# Feedforward gain from an imperfect upstream measurement

## Model and conventions

A wafer enters a process step with a deviation $x$ from its incoming target. An upstream gauge reports the deviation

$$m=x+v,$$

where $v$ is the measurement error. The controller sets the step to remove an extra amount $u$. The wafer leaves with a deviation

$$y=x-u+e \tag{1}$$

from its outgoing target, where $e$ is the step's own noise. The symbol $S$ denotes a variance and $\sigma=\sqrt S$ a standard deviation. Expectations $E[\cdot]$ run over the population of wafers.

Premises:

- **P1.** $x$, $v$ and $e$ have zero mean and are pairwise uncorrelated.
- **P2.** Their variances $S_x>0$, $S_m>0$ and $S_e\ge 0$ are finite and the same for every wafer. $S_m$ is the variance of the error $v$, so the reading has variance $S_x+S_m$.
- **P3.** The deviation $x$ reaches the output with unit coefficient, the commanded $u$ is delivered without limits, and $e$ does not depend on $u$.

Feedforward with gain $g$ means $u=gm$. The choice $g=0$ is *no correction* and $g=1$ is *full correction*. The figure of merit is $E[y^2]$. For $u=gm$ the output has zero mean, so $E[y^2]$ is its variance, written $V(g)$. A gain is *harmful* if $V(g)>V(0)$.

## Problem 1. Output variance at a given gain

Find $V(g)$. Evaluate it for no correction and for full correction.

**Solution.** Insert $u=g(x+v)$ in (1):

$$y=(1-g)\,x-g\,v+e .$$

Square and average. The three cross terms vanish by P1, leaving

$$V(g)=(1-g)^2S_x+g^2S_m+S_e . \tag{2}$$

The first term is the uncorrected part of the incoming deviation. The second is gauge error that the controller writes onto the wafer. The third does not depend on the gain. The two end cases are

$$V(0)=S_x+S_e,\qquad V(1)=S_m+S_e . \tag{3}$$

Full correction removes the incoming deviation and puts the measurement error, with reversed sign, in its place.

## Problem 2. The best gain

Minimise $V(g)$ and find the variance that remains. Relate the best gain to the correlation between $x$ and $m$.

**Solution.** Order (2) by powers of $g$:

$$V(g)=S_x+S_e-2gS_x+g^2(S_x+S_m).$$

Complete the square:

$$V(g)=S_e+S_x-\frac{S_x^2}{S_x+S_m}+(S_x+S_m)\left(g-\frac{S_x}{S_x+S_m}\right)^2 .$$

Define

$$g^*=\frac{S_x}{S_x+S_m},\qquad P=\frac{S_xS_m}{S_x+S_m}. \tag{4}$$

Since $S_x-S_x^2/(S_x+S_m)=P$,

$$V(g)=S_e+P+(S_x+S_m)(g-g^*)^2 . \tag{5}$$

The last term is positive for $g\ne g^*$ and zero at $g=g^*$. Hence $g^*$ is the unique minimiser, and

$$\boxed{\,g^*=\frac{S_x}{S_x+S_m},\qquad V(g^*)=\frac{S_xS_m}{S_x+S_m}+S_e\,} \tag{6}$$

The derivation uses P1–P3 and no assumption on the shape of the distributions. It has four consequences.

- $0<g^*<1$. The gain is set by the ratio $S_m/S_x$ and is independent of $S_e$.
- $1/P=1/S_x+1/S_m$, so $P$ is smaller than both $S_x$ and $S_m$. By (3), the best gain beats both no correction and full correction.
- $P=(1-g^*)S_x=g^*S_m$. The best gain removes the fraction $g^*$ of the incoming variance.
- As $S_m/S_x\to0$, $g^*\to1$. As $S_m/S_x\to\infty$, $g^*\to0$ and $P/S_x\to1$.

By P1, $\operatorname{Cov}(x,m)=S_x$. The squared correlation coefficient of $x$ and $m$ is therefore

$$\rho_{xm}^2=\frac{S_x^2}{S_x(S_x+S_m)}=g^* .$$

## Problem 3. When correction does harm

(a) Which gains lower the variance? (b) When is full correction harmful? (c) How much of the benefit survives a mistuned gain?

**Solution.** (a) Subtract (5) from its value at $g=0$:

$$V(0)-V(g)=(S_x+S_m)\,g\,(2g^*-g). \tag{7}$$

The right side is positive for $0<g<2g^*$ and zero at both ends of that interval. Gains below $0$ or above $2g^*$ are harmful.

(b) From (3),

$$V(1)-V(0)=S_m-S_x . \tag{8}$$

Full correction is harmful when $S_m>S_x$, neutral when $S_m=S_x$, and helpful when $S_m<S_x$. This agrees with (a), because $1>2g^*$ is equivalent to $S_m>S_x$. At the neutral point $g^*=1/2$ and $P=S_x/2$: full correction gains nothing, while half correction halves the incoming variance.

Setting $g=1$ in (5) gives the excess of full correction over the optimum:

$$V(1)-V(g^*)=\frac{S_m^2}{S_x+S_m}.$$

(c) The largest benefit is $V(0)-V(g^*)=g^*S_x$. Divide (7) by it:

$$\frac{V(0)-V(g)}{V(0)-V(g^*)}=1-\left(1-\frac{g}{g^*}\right)^2 . \tag{9}$$

The lost share is the square of the relative error in the gain. A gain of $g^*/2$ or $3g^*/2$ keeps $3/4$ of the benefit.

## Problem 4. Can a nonlinear rule do better?

Let $x$, $v$ and $e$ be independent and Gaussian. Find the best of all rules $u(m)$ with finite $E[u^2]$.

**Solution.** The joint density of $x$ and $m$ is the product of the densities of $x$ and of $v=m-x$:

$$p(x,m)\propto\exp\left[-\frac{x^2}{2S_x}-\frac{(m-x)^2}{2S_m}\right].$$

In the sum $x^2/S_x+(m-x)^2/S_m$ the coefficient of $x^2$ is $1/P$, and the coefficient of $x$ is $-2m/S_m=-2g^*m/P$. Completing the square in $x$ gives

$$\frac{x^2}{S_x}+\frac{(m-x)^2}{S_m}=\frac{(x-g^*m)^2}{P}+\frac{m^2}{S_x+S_m}.$$

At fixed $m$ the last term belongs to the normalisation. Given the reading, $x$ is thus Gaussian with mean $g^*m$ and variance $P$.

Write $y=(x-g^*m)+(g^*m-u)+e$. At fixed $m$ the middle term is a constant, and the other two are independent with zero mean. Averaging first at fixed $m$ and then over $m$ gives

$$E[y^2]=S_e+P+E\big[(u(m)-g^*m)^2\big]. \tag{10}$$

The last term is nonnegative and vanishes for $u=g^*m$. Under the Gaussian premise no rule based on $m$ improves on (6). The reason for a gain below one is contained in the conditional mean: wafers that read $m$ have, on average, the true deviation $g^*m$.

## Problem 5. Repeated readings, and the gain from data

A wafer is read $n$ times, with results $m_k=x+c+v_k$. The error $c$, of variance $S_c$, is shared by all readings of that wafer and varies between wafers. Each $v_k$ has variance $S_r$. All errors have zero mean and are uncorrelated with one another, with $x$ and with $e$.

(a) Find the best gain for the average reading. (b) What do duplicate readings determine? (c) Find $g^*$ from a line that runs at a known gain $g$. Treat all moments as population values.

**Solution.** (a) The average has the error $c+\frac1n\sum_k v_k$, which satisfies P1 and has variance $S_m=S_c+S_r/n$. By (4),

$$g_n^*=\frac{S_x}{S_x+S_c+S_r/n}. \tag{11}$$

As $n\to\infty$, $P$ falls to $S_xS_c/(S_x+S_c)$. If $S_c>S_x$, full correction is harmful for every $n$, by (8).

(b) For two readings of the same wafer,

$$\operatorname{Var}(m_1-m_2)=2S_r,\qquad \operatorname{Cov}(m_1,m_2)=S_x+S_c .$$

These moments fix $S_r$ and the sum $S_x+S_c$, but do not split the sum. The correlation coefficient of the duplicates is

$$\rho_{12}=\frac{S_x+S_c}{S_x+S_c+S_r}=g_1^*+\frac{S_c}{S_x+S_c+S_r}.$$

For $S_c=0$ it equals the best gain for a single reading. For $S_c>0$ it exceeds that gain, because the shared error is counted as a real deviation.

(c) From $y=x-gm+e$,

$$\operatorname{Cov}(y,m)=S_x-g(S_x+S_m).$$

Divide by $\operatorname{Var}(m)=S_x+S_m$ to get the least-squares slope $b$ of output against upstream reading:

$$b=g^*-g . \tag{12}$$

Thus $g^*=g+b$, however $S_m$ divides into shared and unshared parts. A negative slope means overcorrection. At the optimum the output is uncorrelated with the reading. An error in the downstream measurement of $y$ leaves $b$ unchanged if that error is uncorrelated with $m$.

## Problem 6. Several readings, several corrections

(a) Let $\mathbf x$, $\mathbf v$ and $\mathbf e$ be mutually uncorrelated zero-mean vectors with covariance matrices $C_x$, $C_m$ and $C_e$, where $C_m$ is positive definite. Find the best gain matrix $G$ in $\mathbf u=G\mathbf m$.

(b) A lot holds $N\ge2$ wafers with deviations $x_i=a+w_i$. The lot offset $a$ has variance $S_a>0$. The wafer terms $w_i$ have variance $S_w$ and are uncorrelated with each other and with $a$, so $S_x=S_a+S_w$. Each wafer is read once, with $C_m=S_mI$, and $C_e=S_eI$, where $I$ is the identity matrix. All readings are known before the step starts. Find the correction for each wafer.

**Solution.** (a) Put $\Sigma=C_x+C_m$. The output $\mathbf y=(I-G)\mathbf x-G\mathbf v+\mathbf e$ has covariance

$$C_y=C_e+C_x-GC_x-C_xG^{\mathsf T}+G\Sigma G^{\mathsf T}.$$

Define $G^*=C_x\Sigma^{-1}$. Then $G^*\Sigma=C_x$ and $C_x-G^*C_x=G^*C_m$, and completing the square gives

$$C_y=C_e+G^*C_m+(G-G^*)\,\Sigma\,(G-G^*)^{\mathsf T}. \tag{13}$$

Since $\Sigma$ is positive definite, each diagonal element of the last term is positive unless the corresponding row of $G-G^*$ is zero. So $G^*$ minimises the variances of all outputs at once.

(b) Let $\Pi$ be the $N\times N$ matrix with every entry $1/N$. It replaces each component of a vector by the lot average, and $\Pi^2=\Pi$. The incoming covariance is

$$C_x=NS_a\Pi+S_wI=(NS_a+S_w)\,\Pi+S_w\,(I-\Pi).$$

The projectors $\Pi$ and $I-\Pi$ are orthogonal, so $\Sigma$ is inverted on each subspace separately. This gives $G^*=g_L\Pi+g_W(I-\Pi)$ with

$$g_L=\frac{S_a+S_w/N}{S_a+S_w/N+S_m/N},\qquad g_W=\frac{S_w}{S_w+S_m}. \tag{14}$$

Each is the scalar gain (4), applied once to the lot average and once to the departures from it. With $\bar m$ the average reading of the lot,

$$u_i=g_L\,\bar m+g_W\,(m_i-\bar m).$$

The diagonal of $C_e+S_mG^*$ is the output variance of each wafer:

$$V_{\rm lot}=S_e+S_m\,\frac{g_L+(N-1)\,g_W}{N}. \tag{15}$$

The function $S/(S+S_m)$ increases with $S$, and $S_w<S_x<NS_a+S_w$. Hence $g_W<g^*<g_L$. The wafer-by-wafer rule $G=g^*I$ therefore differs from $G^*$ in every row, and (13) gives $V_{\rm lot}<V(g^*)$.

## Problem 7. Oxide thickness fed forward to polish time

A model chemical-mechanical polishing (CMP) step removes oxide at a constant rate $r$ for a time $t$:

$$h_{\rm out}=h_{\rm in}-rt+e .$$

Here $h$ is the thickness averaged over the wafer, and $v$ is the difference between the reading and that average. The targets are $H_{\rm in}$ = 900 nm before and $H_{\rm out}$ = 600 nm after polishing. The outgoing tolerance is $\pm L$ with $L$ = 15 nm.

The assumed parameters of the model are:

- removal rate $r$ = 5 nm/s;
- incoming spread $\sigma_x$ = 6 nm;
- polishing noise $\sigma_e$ = 3 nm;
- measurement error $\sigma_m$ = 3 nm for gauge A and 8 nm for gauge B.

Take $x$, $v$ and $e$ to be independent and Gaussian with zero mean, and put no limits on $t$. All numerical results below belong to this model.

(a) Derive the rule for the polish time. (b) For each gauge compare no, full and best correction: give the time for a wafer that reads $m$ = 10 nm above target, the output variance, and the fraction of all wafers out of tolerance.

**Solution.** (a) The nominal removal is $D=H_{\rm in}-H_{\rm out}$ = 300 nm, and the nominal time is $t_0=D/r$ = 60.0 s. Write $h_{\rm in}=H_{\rm in}+x$ and $t=t_0+u/r$. Then

$$y=h_{\rm out}-H_{\rm out}=D+x-rt_0-u+e=x-u+e,$$

which is (1). A gain $g$ thus means $t=t_0+gm/r$. By (6) and (10), the best time for a given reading is

$$\boxed{\,t=t_0+\frac{S_x}{S_x+S_m}\,\frac{m}{r}\,} \tag{16}$$

A wafer that reads thick is polished longer.

(b) The variances are $S_x$ = 36 nm² and $S_e$ = 9 nm².

- Gauge A has $S_m$ = 9 nm², so $g^*$ = 0.800 and $P$ = 7.20 nm². The time rises by $g^*/r$ = 0.160 s per nanometre of reading.
- Gauge B has $S_m$ = 64 nm², so $g^*$ = 0.360 and $P$ = 23.0 nm². The time rises by 0.0720 s per nanometre of reading.

The output is a sum of independent Gaussian terms and is Gaussian with variance $V(g)$. The fraction out of tolerance is

$$f=\Pr(|y|>L)=\operatorname{erfc}\frac{L}{\sqrt{2V(g)}}. \tag{17}$$

| Rule | $g$ | $t$ (s) | $V$ (nm²) | $\sigma_y$ (nm) | $f$ (%) |
|---|---|---|---|---|---|
| No correction | 0 | 60.00 | 45 | 6.71 | 2.53 |
| Gauge A, full | 1 | 62.00 | 18 | 4.24 | 0.0407 |
| Gauge A, best | 0.800 | 61.60 | 16.2 | 4.02 | 0.0194 |
| Gauge B, full | 1 | 62.00 | 73 | 8.54 | 7.92 |
| Gauge B, best | 0.360 | 60.72 | 32.0 | 5.66 | 0.805 |

Gauge A has $S_m<S_x$. Full correction helps, and by (9) it collects 93.8 % of the attainable reduction in variance.

Gauge B has $S_m>S_x$. Its helpful gains end at $2g^*$ = 0.720, so full correction is harmful: it multiplies the fraction out of tolerance by 3.12 relative to no correction. The same readings used at the best gain divide that fraction by 3.15.

Equation (2) gives the output variance between no and full correction, plotted here for both gauges and for the neutral case $S_m=S_x$, with $S_x$ = 36 nm² and $S_e$ = 9 nm² held fixed. All three parabolas fall from the same value $V(0)$, but a noisier gauge reaches a shallower minimum at a smaller gain. Gauge A stays below $V(0)$ through full correction, the neutral curve returns to it at $g=1$, and gauge B crosses it at $2g^*$ = 0.720, beyond which correction is harmful.

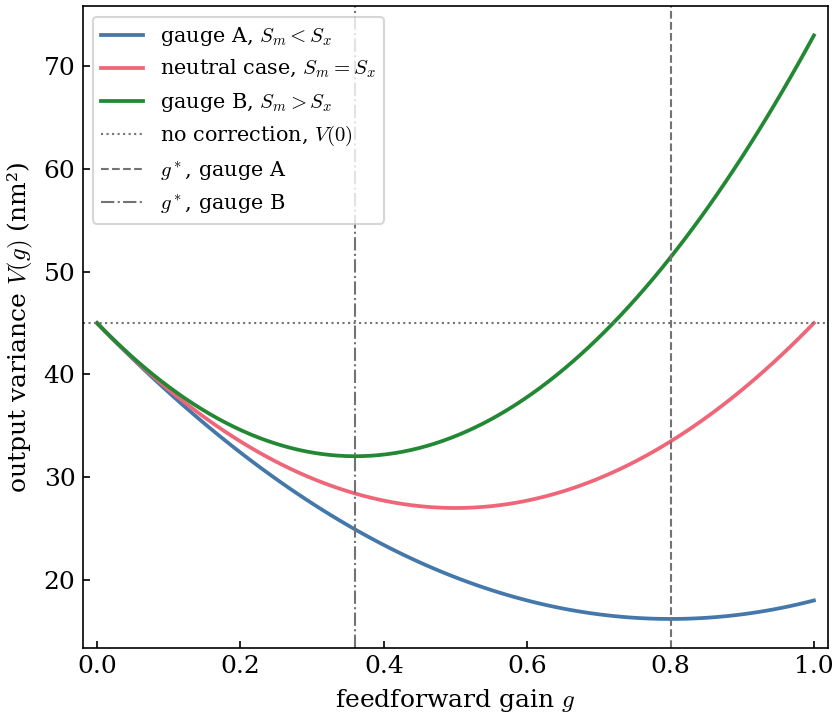

## Problem 8. Getting more from the noisy gauge

The polisher of Problem 7 runs with gauge B at full correction.

(a) What slope of outgoing thickness against incoming reading results?

(b) Suppose the error of gauge B has no shared part, $S_c=0$. How many readings per wafer make full correction helpful, and what does the best gain then achieve?

(c) Return to one reading per wafer. Lots hold $N$ = 25 wafers, and an assumed share $S_a/S_x$ = 0.75 of the incoming variance is a lot offset. Under the premises of Problem 6(b), find the polish times and the output spread.

**Solution.** (a) By (12), $b=g^*-1$ = −0.640. Wafers that read thick leave thin on average. Adding this slope to the gain in use returns $g^*$ = 0.360.

(b) By (8), full correction helps when $S_r/n<S_x$, that is, for $n>S_r/S_x$ = 1.78. Two readings suffice. With $n=2$, full correction gives $\sigma_y$ = 6.40 nm, against 6.71 nm without correction. This is still larger than the 5.66 nm obtained from one reading at its best gain. For two readings, (11) gives the gain 0.529, and (6) gives $\sigma_y$ = 5.09 nm.

(c) The components are $S_a$ = 27 nm² and $S_w$ = 9 nm². From (14), $g_L$ = 0.914 and $g_W$ = 0.123. Wafer $i$ is polished for

$$t_i=t_0+\frac{g_L\,\bar m+g_W\,(m_i-\bar m)}{r}.$$

From (15), $V_{\rm lot}$ = 18.9 nm², so $\sigma_y$ = 4.35 nm. In this model, pooling single readings over the lot gives a smaller spread than reading each wafer twice and correcting it from its own average.

## Problem 9. A removal rate that scatters

Return to the wafer-by-wafer rule $t=t_0+gm/r$ with one reading. Let the actual rate be $r(1+\delta)$, where $\delta$ has zero mean and variance $S_\delta$ and is independent of $x$, $v$ and $e$. Find the best gain and the condition for harmful full correction. Evaluate for gauge B with an assumed $\sigma_\delta$ = 0.01.

**Solution.** The amount removed is $(1+\delta)(D+gm)$, so

$$y=(x-gm+e)-\delta\,(D+gm).$$

The added noise depends on the correction, so it cannot be absorbed in $e$ under P3. Because $\delta$ is independent with zero mean, $y$ keeps zero mean and the cross term in $E[y^2]$ vanishes. With $E[(D+gm)^2]=D^2+g^2(S_x+S_m)$, the variance is

$$V_\delta(g)=V(g)+S_\delta D^2+S_\delta\,g^2(S_x+S_m). \tag{18}$$

The coefficient of $g^2$ is now $(1+S_\delta)(S_x+S_m)$, and the coefficient of $g$ is still $-2S_x$. The minimum lies at

$$g_\delta=\frac{g^*}{1+S_\delta},\qquad V_\delta(g_\delta)=S_e+S_\delta D^2+P+\frac{S_\delta}{1+S_\delta}\,g^*S_x . \tag{19}$$

From (18), $V_\delta(1)-V_\delta(0)=S_m-S_x+S_\delta(S_x+S_m)$. Full correction is therefore harmful when

$$S_m>S_x\,\frac{1-S_\delta}{1+S_\delta}.$$

For $S_\delta=0$ these results reduce to (6) and (8).

With gauge B, $g_\delta$ = 0.35996, against $g^*$ = 0.36000. Rate scatter acting on the nominal removal adds $S_\delta D^2$ = 9 nm² at every gain, and so counts as part of the step's own noise. The last term of (19) is 0.0013 nm², less than a thousandth of that amount.

The outgoing oxide thickness of the model then has a standard deviation of 7.35 nm at fixed polish time, 9.06 nm with full correction, and 6.41 nm at the best gain.